# Where the constant density of states enters the quantum capacitance

I take one subband with edge $E_1$, in equilibrium at temperature $T$. Let $g$ count valleys, $m$ be the in-plane mass at the subband edge, and $D=gm/(\pi\hbar^2)$, with the spin factor 2 already included. Energies $\varepsilon$ start at $E_1$. I write $\eta=(E_F-E_1)/k_BT$ and define, per unit area, $C_q=q^2\,\partial n/\partial(E_F-E_1)$. The parabolic result is

$$n=Dk_BT\ln(1+e^\eta),\qquad C_q=q^2D\left(1-e^{-n/(Dk_BT)}\right).$$

The assumption I want to examine is the parabolic band. It enters when $D$ is taken out of the integral over energy, and it produces the saturation at $q^2D$.

## Dropping it

I replace the parabola by $\varepsilon(1+\alpha\varepsilon)=\hbar^2k^2/(2m)$ with $\alpha>0$. The number of states per area below $\varepsilon$ is $2g\,k^2/(4\pi)=D\,\varepsilon(1+\alpha\varepsilon)$, so the density of states is $D(1+2\alpha\varepsilon)$. With $a=\alpha k_BT$ and $u=n/(Dk_BT)$, Fermi filling gives

$$u=\ln(1+e^\eta)+2aF_1(\eta),\qquad F_1(\eta)=\int_0^\infty\frac{x\,dx}{1+e^{x-\eta}}.$$

Since $F_1'(\eta)=\ln(1+e^\eta)$,

$$\frac{C_q}{q^2D}=\frac{1}{1+e^{-\eta}}+2a\ln(1+e^\eta).$$

The last term grows without bound as $\eta$ rises, so the saturation is gone in this model.

## First correction at fixed density

I compare at equal $n$, so the Fermi level must move. Let $\eta_0=\ln(e^u-1)$ be the parabolic value. To first order in $a$, the density equation gives

$$\eta-\eta_0=-\frac{2aF_1(\eta_0)}{1-e^{-u}}.$$

The derivative of $1/(1+e^{-\eta})$ at $\eta_0$ is $e^{-u}(1-e^{-u})$. Inserting the shift,

$$\frac{C_q}{q^2D}=1-e^{-u}+2a\left[u-e^{-u}J(u)\right]+O(a^2),$$

$$J(u)=F_1(\eta_0)=\int_0^u\frac{t\,dt}{1-e^{-t}}.$$

The form of $J$ follows from integrating $F_1'$ up to $\eta_0$ with $t=\ln(1+e^{\eta})$ as the variable. Because $e^t\ge1+t$, the integrand is at most $1+t$. Hence $J\le u+u^2/2<ue^u$ for $u>0$, and the correction is positive at every density.

## Size in an InGaAs sheet model

I use a single light valley, $g=1$, with an assumed edge mass of 0.05 free-electron masses and an assumed $\alpha=$ 1 eV$^{-1}$. The conditions are $T=$ 300 K and $n=$ 2 × 10¹² cm$^{-2}$. These give $u=$ 3.70 and $a=$ 0.0259.

| Treatment | $C_q$ (µF/cm²) | Change from parabolic |
|---|---:|---:|
| Parabolic | 3.26 | 0 |
| First order in $a$ | 3.87 | 18.5 % |
| Full solution for $\eta$ | 3.81 | 16.6 % |

The parabolic ceiling is $q^2D=$ 3.35 µF/cm². The full solution lies above it, so at this density the model sheet already exceeds the value at which the parabolic formula saturates.

Density $n$ is varied in the plot of $C_q$, with $T=$ 300 K, $g=1$, an edge mass of 0.05 free-electron masses and $\alpha=$ 1 eV$^{-1}$ held fixed. The parabolic curve flattens towards $q^2D$, while the other two cross that line and keep rising. At high density the first-order result increasingly overshoots the full solution.

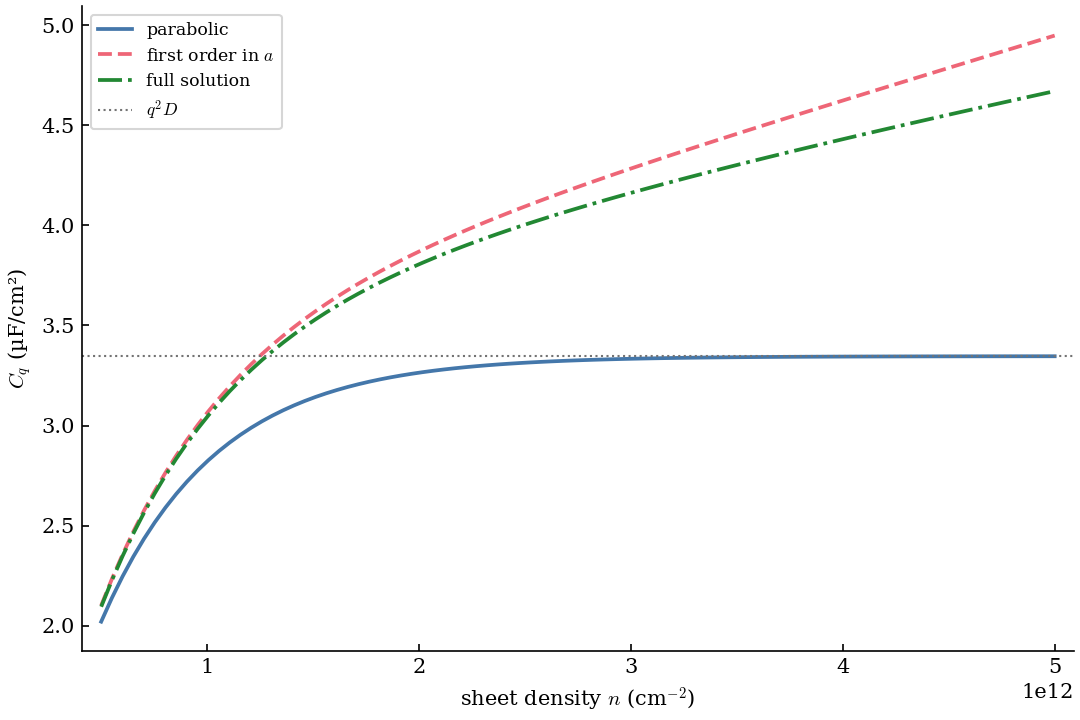

